## Debye dispersion of the inverted MOS capacitor

**Model.** An MOS capacitor is biased in inversion, and a small gate voltage $v\,e^{j\omega t}$ is added, with the bulk as ground. All capacitances, conductances and admittances are per unit area. The smallest model has one internal node, the semiconductor surface, with potential amplitude $\psi$. The oxide capacitance $C_{ox}$ joins it to the gate. The depletion capacitance $C_D$ and the conductance $G_I$, which supplies minority carriers to the inversion layer, join it in parallel to the bulk. The inversion capacitance is taken as infinite, and $C_{ox}$, $C_D$ and $G_I$ are positive and independent of $\omega$.

**One relaxation mode.** With the gate at ac ground, current balance at the node reads

$$(C_{ox}+C_D)\frac{d\psi}{dt}=-G_I\psi ,$$

so $\psi$ decays as $e^{-t/\tau}$ with

$$\tau=\frac{C_{ox}+C_D}{G_I}.$$

**Admittance.** With the gate driven, the balance is $j\omega C_{ox}(v-\psi)=(G_I+j\omega C_D)\psi$. Eliminating $\psi$ from the gate current $j\omega C_{ox}(v-\psi)=Yv$ gives

$$\frac{Y}{j\omega}=C_{ox}\frac{G_I+j\omega C_D}{G_I+j\omega(C_{ox}+C_D)}
=C_{HF}+\frac{C_{ox}-C_{HF}}{1+j\omega\tau},\qquad C_{HF}=\frac{C_{ox}C_D}{C_{ox}+C_D}.$$

Write $Y=G_m+j\omega C$, where $G_m$ is the conductance at the terminals. Then

$$C(\omega)=C_{HF}+\frac{C_{ox}-C_{HF}}{1+\omega^2\tau^2},\qquad
\frac{G_m}{\omega}=(C_{ox}-C_{HF})\frac{\omega\tau}{1+\omega^2\tau^2}.$$

The derivative of $x/(1+x^2)$ is $(1-x^2)/(1+x^2)^2$. Hence $G_m/\omega$ peaks at $\omega\tau=1$ with the value $(C_{ox}-C_{HF})/2$. There $C$ lies midway between $C_{ox}$ and $C_{HF}$, which defines the transition frequency

$$f_t=\frac{1}{2\pi\tau}=\frac{G_I}{2\pi(C_{ox}+C_D)}.$$

**Numbers for a Ge/HfO₂ model at 300 K.** The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute). Assumed parameters are an oxide dielectric constant of 20, an oxide thickness of 5 nm, a depletion width of 100 nm and $G_I=$ 0.1 S/cm². Parallel-plate formulas give $C_{ox}=$ 0.0354 F/m² and $C_D=$ 0.00143 F/m². Hence $C_{HF}=$ 0.00138 F/m², $\tau=$ 3.69 × 10⁻⁵ s and $f_t=$ 4320 Hz.

| $\omega\tau$ | $C$ (F/m²) | $G_m/\omega$ (F/m²) |
|---|---|---|
| 1/10 | 0.0351 | 0.00337 |
| 1 | 0.0184 | 0.0170 |
| 10 | 0.00172 | 0.00337 |

**Comparison with finite inversion capacitance.** Now put a finite $C_I$ in series with $G_I$, and keep this branch parallel to $C_D$. The semiconductor capacitance becomes $C_D+C_I/(1+j\omega C_I/G_I)$. Its series combination with $C_{ox}$ is again a single Debye term,

$$\frac{Y}{j\omega}=C_{HF}+\frac{C_{LF}-C_{HF}}{1+j\omega\tau_g},$$

$$C_{LF}=\frac{C_{ox}(C_D+C_I)}{C_{ox}+C_D+C_I},\qquad
\tau_g=\frac{C_I}{G_I}\,\frac{C_{ox}+C_D}{C_{ox}+C_D+C_I}.$$

The peak of $G_m/\omega$ is now $(C_{LF}-C_{HF})/2$, at $\omega\tau_g=1$. As $C_I\to\infty$, $C_{LF}\to C_{ox}$ and $\tau_g\to\tau$, which recovers the one-node model. For finite $C_I$ the transition frequency is higher by the factor $1+(C_{ox}+C_D)/C_I$. With an assumed $C_I=$ 0.2 F/m², this factor is 1.18, the transition moves to 5110 Hz, and the low-frequency capacitance is 0.0301 F/m².

The peak of $G_m/\omega$ is lower when $C_I$ is finite. The plot shows $C$ and $G_m/\omega$ against the frequency $f=\omega/2\pi$ for infinite $C_I$ and for $C_I=$ 0.2 F/m², with $C_{ox}$, $C_D$ and $G_I$ held at the values above. The finite $C_I$ also lowers the low-frequency plateau of $C$ and moves the transition slightly to the right, while both capacitance curves fall towards the same $C_{HF}$.

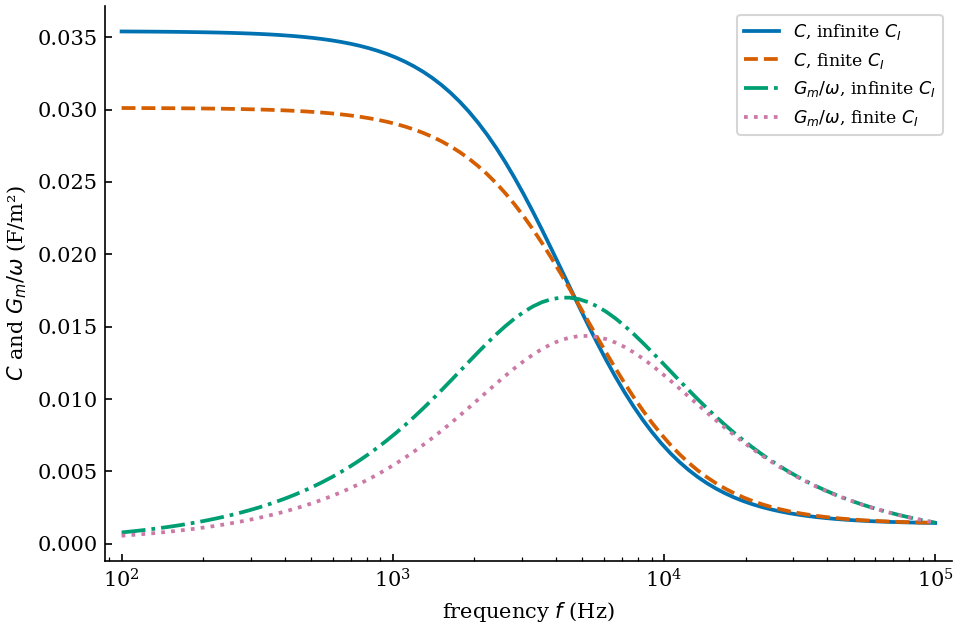

